\section{Response of the $\pi$ overlap in graphene to strain, orbital size and curvature}

The overlap of two neighbouring $\pi$ orbitals depends on their distance, their size and their orientation. We model graphene as a honeycomb sheet with the given bond length $R=1.42$~\AA, in which each atom carries the real, normalized Slater orbitals of the second shell,
\begin{equation}
\chi_{2s}=\Bigl(\frac{\zeta^5}{3\pi}\Bigr)^{1/2} r\,e^{-\zeta r},
\qquad
\chi_{\mathbf n}=\Bigl(\frac{\zeta^5}{\pi}\Bigr)^{1/2}(\mathbf n\cdot\mathbf r)\,e^{-\zeta r}.
\label{eq:orbitals}
\end{equation}
Here $\mathbf r$ is measured from the nucleus, and the unit vector $\mathbf n$ points along the positive lobe of the $2p$ orbital. In the flat sheet the $\pi$ orbitals all have the same $\mathbf n$, normal to the plane. The exponent is an assumed parameter, $\zeta=1.6\,a_0^{-1}$ with $a_0$ the Bohr radius, so the numbers below are those of this model. The exponent stays fixed when the atoms move.

\paragraph{Question.} With what sign, and by what fraction, does the overlap of neighbouring $\pi$ orbitals change under each of the following changes, applied one at a time?
\begin{enumerate}
\item[(a)] Every bond is stretched by $\varepsilon=1\,\%$. How do the $2s$ and $2p\sigma$ overlaps respond in comparison?
\item[(b)] The exponents of both atoms are lowered by the fraction $t=5\,\%$.
\item[(c)] The exponent is raised on one sublattice and lowered on the other by the same fraction $t$.
\item[(d)] The sheet is bent onto a cylinder of radius $R_c=5$~\AA.
\item[(e)] One sublattice is lifted above the other by $h=0.1$~\AA.
\end{enumerate}

\subsection{The overlaps at equal exponents}

Let atoms $A$ and $B$ lie on the $z$ axis. Measure $z_A$ from $A$ towards $B$ and $z_B$ from $B$ towards $A$. The $2p\sigma$ orbitals are taken proportional to $z_A$ and $z_B$, so that their positive lobes face each other, and the $2p\pi$ orbitals are both proportional to $x=\rho\cos\phi$, where $\rho$ is the distance from the axis and $\phi$ the azimuth. In the prolate spheroidal coordinates $\xi=(r_A+r_B)/R\ge1$ and $\eta=(r_A-r_B)/R\in[-1,1]$,
\begin{equation}
\begin{aligned}
r_{A,B}&=\tfrac12R(\xi\pm\eta), &
z_{A,B}&=\tfrac12R(1\pm\xi\eta),\\
\rho^2&=\tfrac14R^2(\xi^2-1)(1-\eta^2),\quad &
dV&=\tfrac18R^3(\xi^2-\eta^2)\,d\xi\,d\eta\,d\phi .
\end{aligned}
\end{equation}
The product of the two exponentials is $e^{-p\xi}$, with $p=\zeta R$. The azimuth contributes $2\pi$ to the $2s$ and $2p\sigma$ overlaps and $\pi$ to the $2p\pi$ overlap, which leaves
\begin{equation}
\begin{aligned}
S_s&=\frac{p^5}{48}\iint(\xi^2-\eta^2)^2\,e^{-p\xi}\,d\eta\,d\xi,\\
S_\sigma&=\frac{p^5}{16}\iint(1-\xi^2\eta^2)(\xi^2-\eta^2)\,e^{-p\xi}\,d\eta\,d\xi,\\
S_\pi&=\frac{p^5}{32}\iint(\xi^2-1)(1-\eta^2)(\xi^2-\eta^2)\,e^{-p\xi}\,d\eta\,d\xi .
\end{aligned}
\label{eq:integrals}
\end{equation}
The integrands are polynomials in $\eta$. In terms of
\begin{equation}
A_n(p)=\int_1^\infty\xi^ne^{-p\xi}\,d\xi=\frac{n!\,e^{-p}}{p^{n+1}}\sum_{k=0}^n\frac{p^k}{k!},
\end{equation}
integration over $\eta$ gives
\begin{equation}
\begin{aligned}
S_s&=\frac{p^5}{360}\,(15A_4-10A_2+3A_0),\\
S_\sigma&=\frac{p^5}{120}\,(-5A_4+18A_2-5A_0),\\
S_\pi&=\frac{p^5}{120}\,(5A_4-6A_2+A_0).
\end{aligned}
\end{equation}
Collecting powers of $p$ yields Mulliken's formulas,
\begin{equation}
\begin{aligned}
S_s&=e^{-p}\Bigl(1+p+\frac{4p^2}{9}+\frac{p^3}{9}+\frac{p^4}{45}\Bigr),\\
S_\sigma&=e^{-p}\Bigl(-1-p-\frac{p^2}{5}+\frac{2p^3}{15}+\frac{p^4}{15}\Bigr),\\
S_\pi&=e^{-p}\Bigl(1+p+\frac{2p^2}{5}+\frac{p^3}{15}\Bigr).
\end{aligned}
\label{eq:mulliken}
\end{equation}
As $p\to0$, $S_s$ and $S_\pi$ tend to $1$ by normalization, while $S_\sigma$ tends to $-1$ because the two facing orbitals become negatives of each other. The undisturbed sheet has $p=4.29$, and
\begin{equation}
S_s=0.4074,\qquad S_\sigma=0.3309,\qquad S_\pi=0.2451.
\label{eq:values}
\end{equation}
Below, $S$ denotes the overlap of the two $\pi$ orbitals after a change, and $\Delta=S/S_\pi-1$ is its fractional response.

\subsection{(a) Stretching the bond}

\paragraph{Reasoning.} Along any line parallel to the bond the two $\pi$ orbitals have the same sign, and each has a symmetric profile with a single peak opposite its nucleus. Such a profile is a sum of centred intervals with positive weights, and the common length of two intervals cannot grow as their centres separate. Hence $S_\pi$ falls on stretching.

For the size, write any of the overlaps as $e^{-p}\sum_kc_kp^k$ and define its logarithmic sensitivity,
\begin{equation}
\beta_i=-\frac{d\ln S_i}{d\ln p}=p-\bar k,
\qquad
\bar k=\frac{\sum_k k\,c_kp^k}{\sum_k c_kp^k},
\label{eq:beta}
\end{equation}
with $i=s,\sigma,\pi$. To first order a strain $\varepsilon$ changes $S_i$ by the fraction $-\beta_i\varepsilon$. When all $c_k$ are positive, $\bar k$ is the mean power of the polynomial, weighted by the sizes of its terms. In $S_\pi$ the linear, quadratic and cubic terms are $4.29$, $7.37$ and $5.28$. The quadratic term is the largest, so we estimate $\bar k\approx2$ and $\beta_\pi\approx p-2=2.29$, and predict a loss of about $2.3\,\%$.

The ratio of the coefficients of $S_s$ to those of $S_\pi$ never decreases with $k$, so $S_s$ has the higher mean power. That mean is below $4$, and here $p>4$. Thus $0<\beta_s<\beta_\pi$: the $2s$ overlap falls too, by a smaller fraction. The $\sigma$ overlap starts at $-1$ and approaches zero from above at large $p$, so it passes through a maximum. The sign of its response depends on which side of that maximum the bond lies.

\paragraph{Calculation.} Differentiating Eq.~\eqref{eq:mulliken} gives
\begin{equation}
\begin{aligned}
S_s'&=-\frac{p\,e^{-p}}{45}\,(5+5p+p^2+p^3),\\
S_\sigma'&=\frac{p\,e^{-p}}{15}\,(9+9p+2p^2-p^3),\\
S_\pi'&=-\frac{p\,e^{-p}}{15}\,(3+3p+p^2).
\end{aligned}
\label{eq:slopes}
\end{equation}
From here on we write $\beta$ for $\beta_\pi$:
\begin{equation}
\beta=\frac{p^2(3+3p+p^2)}{15+15p+6p^2+p^3}=2.35.
\label{eq:betapi}
\end{equation}
The first-order response is $-\beta\varepsilon=-2.35\,\%$, and evaluating $S_\pi$ at $p(1+\varepsilon)$ gives $\Delta=-2.33\,\%$. For the $2s$ overlap $\beta_s=1.70$, and Eq.~\eqref{eq:mulliken} gives a change of $-1.70\,\%$.

The cubic in $S_\sigma'$ has one positive root by Descartes' rule of signs, at $p_{\max}=4.47$. Both the original and the stretched bond lie below it, so the $\sigma$ overlap \emph{rises}: $\beta_\sigma=-0.272$, and the change evaluated from Eq.~\eqref{eq:mulliken} is $+0.236\,\%$. The sign of $\beta_\sigma$ would reverse for an exponent above $p_{\max}/R=1.66\,a_0^{-1}$.

Comparison of Eqs.~\eqref{eq:mulliken} and \eqref{eq:slopes} also shows that
\begin{equation}
S_\sigma=-\frac{d(pS_\pi)}{dp}=(\beta-1)\,S_\pi .
\label{eq:link}
\end{equation}
The sensitivity of the $\pi$ overlap to stretching therefore fixes the ratio of the $\sigma$ overlap to the $\pi$ overlap.

\subsection{(b) Expanding both orbitals}

\paragraph{Reasoning.} The overlap of normalized functions is unchanged when all lengths are scaled together. Expanding both orbitals at fixed $R$ is thus equivalent to shortening the bond at fixed $\zeta$. The overlap must rise, and to first order $\Delta=\beta t=+11.8\,\%$.

\paragraph{Calculation.} The argument becomes $p(1-t)=4.08$, for which Eq.~\eqref{eq:mulliken} gives $S=0.2752$ and $\Delta=+12.3\,\%$. By the same scaling, a stretch $\varepsilon$ is cancelled in all three overlaps if $\zeta$ is replaced by $\zeta/(1+\varepsilon)$.

\subsection{(c) Making the two orbitals unequal}

\paragraph{Reasoning.} Put $\zeta_A=\zeta(1+t)$ and $\zeta_B=\zeta(1-t)$, so that $p$, formed with the mean exponent, is unchanged. Reversing $t$ exchanges the atoms and leaves the overlap the same, so there is no linear term. At second order two effects compete. The product of the normalization constants acquires the factor $(1-t^2)^{5/2}$, which lowers the overlap. The exponential becomes $e^{-p\xi-pt\eta}$, and its gain on the side of the compact orbital outweighs its loss on the other side. Since the rest of the integrand is even in $\eta$,
\begin{equation}
\frac{S}{S_\pi}=(1-t^2)^{5/2}\,\langle\cosh pt\eta\rangle
=1+\kappa t^2+O(t^4),
\qquad
\kappa=\frac{p^2\langle\eta^2\rangle-5}{2},
\label{eq:kappa}
\end{equation}
where the average is weighted by the non-negative integrand of $S_\pi$ in Eq.~\eqref{eq:integrals}.

Writing $\xi^2-\eta^2=(\xi^2-1)+(1-\eta^2)$ shows that the weight in $\eta$ is a positive mixture of $1-\eta^2$ and $(1-\eta^2)^2$. These give mean squares of $1/5$ and $1/7$, so $\langle\eta^2\rangle$ lies between the two. It follows that $\kappa<0$ whenever $p\le5$. For our bond $-1.18<\kappa<-0.657$, and we predict a second-order loss between $0.16\,\%$ and $0.30\,\%$.

\paragraph{Calculation.} With an extra factor $\eta^2$, the integral for $S_\pi$ becomes $p^5(7A_4-10A_2+3A_0)/840$. Hence
\begin{equation}
\langle\eta^2\rangle=\frac{21+21p+8p^2+p^3}{7\,(15+15p+6p^2+p^3)}=0.179,
\end{equation}
which gives $\kappa=-0.848$ and $\kappa t^2=-0.212\,\%$. For finite $t$, define $B_n=\int_{-1}^1\eta^n\cosh(pt\eta)\,d\eta$ and multiply out the polynomial in Eq.~\eqref{eq:integrals}:
\begin{equation}
S=\frac{p^5}{32}(1-t^2)^{5/2}\bigl[A_4(B_0-B_2)+A_2(B_4-B_0)+A_0(B_2-B_4)\bigr].
\label{eq:unequal}
\end{equation}
This yields $\Delta=-0.213\,\%$. Shifting the exponents in opposite directions has an effect smaller in magnitude, by a factor of $58$, than lowering both by the same amount.

\subsection{(d) Bending the sheet}

Bending turns the orbitals, so we need the overlap for arbitrary directions $\mathbf n_A$ and $\mathbf n_B$. Let $\mathbf e$ be the unit vector from $A$ to $B$, and resolve each orbital of Eq.~\eqref{eq:orbitals} into parts along and perpendicular to $\mathbf e$. The cross terms vanish on integration over the azimuth. The perpendicular parts overlap through $S_\pi$. Two orbitals that both point along $\mathbf e$ have the overlap $-S_\sigma$, because a positive lobe then faces a negative one. With Eq.~\eqref{eq:link},
\begin{equation}
\begin{aligned}
S&=S_\pi\,\mathbf n_A\cdot\mathbf n_B-(S_\pi+S_\sigma)(\mathbf n_A\cdot\mathbf e)(\mathbf n_B\cdot\mathbf e)\\
&=S_\pi\bigl[\mathbf n_A\cdot\mathbf n_B-\beta\,(\mathbf n_A\cdot\mathbf e)(\mathbf n_B\cdot\mathbf e)\bigr].
\end{aligned}
\label{eq:oriented}
\end{equation}

We specify the bending as follows. Each bond becomes a chord of the cylinder, keeping its length $R$ and its angle $\psi$ to the plane perpendicular to the cylinder axis. Each $\pi$ orbital remains a pure $2p$ function and points radially outwards. The two orbitals of a bond then differ in direction by $2\theta$, where
\begin{equation}
\sin\theta=\frac{R\cos\psi}{2R_c}.
\end{equation}
We orient the sheet so that the three bonds of an atom have $\psi=0$ and $\psi=\pm\pi/3$.

\paragraph{Reasoning.} For $\psi=0$ the orbitals splay apart in a plane that contains the bond. Their axial parts point away from each other, so two negative lobes face each other and contribute $+S_\sigma$. A fraction $\sin^2\theta=2.02\,\%$ of the $\pi$ overlap is replaced by $\sigma$ overlap. By Eq.~\eqref{eq:values} the latter is the larger, with $S_\sigma/S_\pi-1=0.350$, so the overlap should rise by this number times $\sin^2\theta$.

For an oblique bond, part of the relative rotation is a twist about the bond. A pure twist through $2\theta$ multiplies the overlap by $\cos2\theta$, a fractional loss of $2\sin^2\theta$ with no $\sigma$ contribution to offset it. At $\psi=\pm\pi/3$ the twist accounts for $\sin^2\psi=3/4$ of the squared rotation angle and the splay for $1/4$. The twist has both the larger weight and the larger coefficient, so these overlaps should fall.

\paragraph{Calculation.} The geometry gives $\mathbf n_A\cdot\mathbf n_B=\cos2\theta$ and $\mathbf n_B\cdot\mathbf e=-\mathbf n_A\cdot\mathbf e=\sin\theta\cos\psi$. Equation~\eqref{eq:oriented} becomes
\begin{equation}
\Delta=\Bigl(\frac{R}{2R_c}\Bigr)^2\cos^2\psi\,\bigl(\beta\cos^2\psi-2\bigr).
\label{eq:bend}
\end{equation}
The circumferential bond gains $0.706\,\%$, and each oblique bond loses $0.712\,\%$. Over three directions spaced by $\pi/3$, the means of $\cos^2\psi$ and $\cos^4\psi$ are $1/2$ and $3/8$ for any orientation of the sheet. The mean response is therefore
\begin{equation}
\bar\Delta=\Bigl(\frac{R}{2R_c}\Bigr)^2\Bigl(\frac{3\beta}{8}-1\Bigr)=-0.239\,\%.
\end{equation}

The gain of the circumferential bond requires $\beta>2$, which by Eq.~\eqref{eq:betapi} means $p^4+p^3-9p^2-30p-30>0$. This polynomial has a single positive root, $p_*=3.86$. With an exponent below $p_*/R=1.44\,a_0^{-1}$, bending would reduce the overlap of all three bonds.

\subsection{(e) Buckling the sheet}

The sublattices are now separated by the height $h$, while the in-plane projection of each bond keeps the length $R$. The orbitals remain normal to the original plane.

\paragraph{Reasoning.} Two effects act in the same direction. The bond lengthens by the fraction $h^2/2R^2$ to leading order, which by part (a) costs $\beta h^2/2R^2$. The bond also tilts relative to the orbitals. Their axial parts now point the same way, so a fraction $h^2/R^2$ of $S_\pi$ is replaced by $-S_\sigma$, at the fractional cost $(1+S_\sigma/S_\pi)h^2/R^2=\beta h^2/R^2$. We predict
\begin{equation}
\Delta\approx-\frac{3\beta}{2}\,\frac{h^2}{R^2}=-1.75\,\%,
\end{equation}
with two thirds of the loss due to orientation and one third to distance.

\paragraph{Calculation.} The new argument is $\tilde p=\zeta\sqrt{R^2+h^2}$, and $\mathbf n_A\cdot\mathbf e=\mathbf n_B\cdot\mathbf e=\zeta h/\tilde p$. Evaluating Eq.~\eqref{eq:oriented} at $\tilde p$, with $\beta S_\pi=-pS_\pi'$ taken from Eq.~\eqref{eq:slopes}, gives
\begin{equation}
S=S_\pi(\tilde p)-\frac{(\zeta h)^2}{15}\,e^{-\tilde p}\,(3+3\tilde p+\tilde p^2).
\label{eq:buckle}
\end{equation}
Thus $S=0.2408$ and $\Delta=-1.74\,\%$. Since $S_\pi(\tilde p)<S_\pi(p)$ and the subtracted term is positive, buckling lowers the overlap for every $h\neq0$ and every exponent.

\subsection{The responses compared}

The table sets the leading-order responses beside the values of the unexpanded formulas. The two entries coincide for bending, because Eq.~\eqref{eq:bend} contains a single power of the curvature.

\begin{center}
\begin{tabular}{llrr}
\hline
Change & Leading term of $\Delta$ & Leading (\%) & Full (\%)\\
\hline
(a) stretch & $-\beta\varepsilon$ & $-2.35$ & $-2.33$\\
(b) both exponents lowered & $\beta t$ & $+11.8$ & $+12.3$\\
(c) unequal exponents & $\kappa t^2$ & $-0.212$ & $-0.213$\\
(d) bending, $\psi=0$ & $(\beta-2)(R/2R_c)^2$ & $+0.706$ & $+0.706$\\
(d) bending, $\psi=\pm\pi/3$ & $\frac1{16}(\beta-8)(R/2R_c)^2$ & $-0.712$ & $-0.712$\\
(e) buckling & $-\frac32\beta\,(h/R)^2$ & $-1.75$ & $-1.74$\\
\hline
\end{tabular}
\end{center}

Changes (a) and (b) alter $p$ at first order and give linear responses. The other three start at second order, because reversing $t$ exchanges the atoms and reversing the curvature or $h$ reflects the sheet. The signs in (a), (b) and (e) hold for any exponent, since Eq.~\eqref{eq:betapi} makes $\beta$ positive for all $p>0$. The second-order loss in (c) and the gain of the circumferential bond in (d) depend on the assumed exponent; both hold throughout $p_*<p\le5$, an interval that contains the value $p=4.29$ of the model.

Two responses change sign when the full $\Delta$ is plotted against the exponent: that of the circumferential bond turns positive at $\zeta=1.44\,a_0^{-1}$, and the weak response to unequal exponents does so near $\zeta=2.0\,a_0^{-1}$. Stretching, buckling and the bending of the oblique bonds lower the overlap over the whole range shown. The curves keep $R=1.42$~\AA, $\varepsilon=1\,\%$, $t=5\,\%$, $R_c=5$~\AA\ and $h=0.1$~\AA\ fixed; the much larger response (b), which is always positive, is left out.

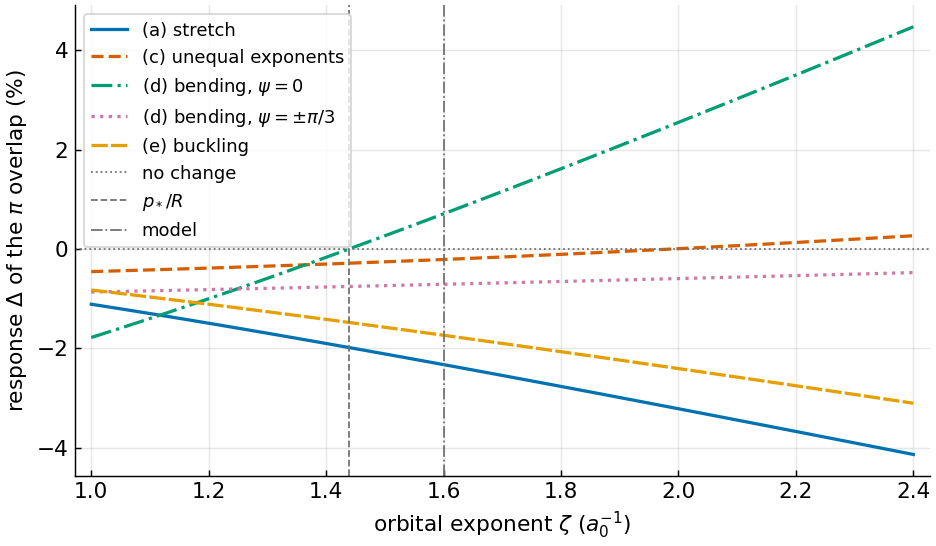

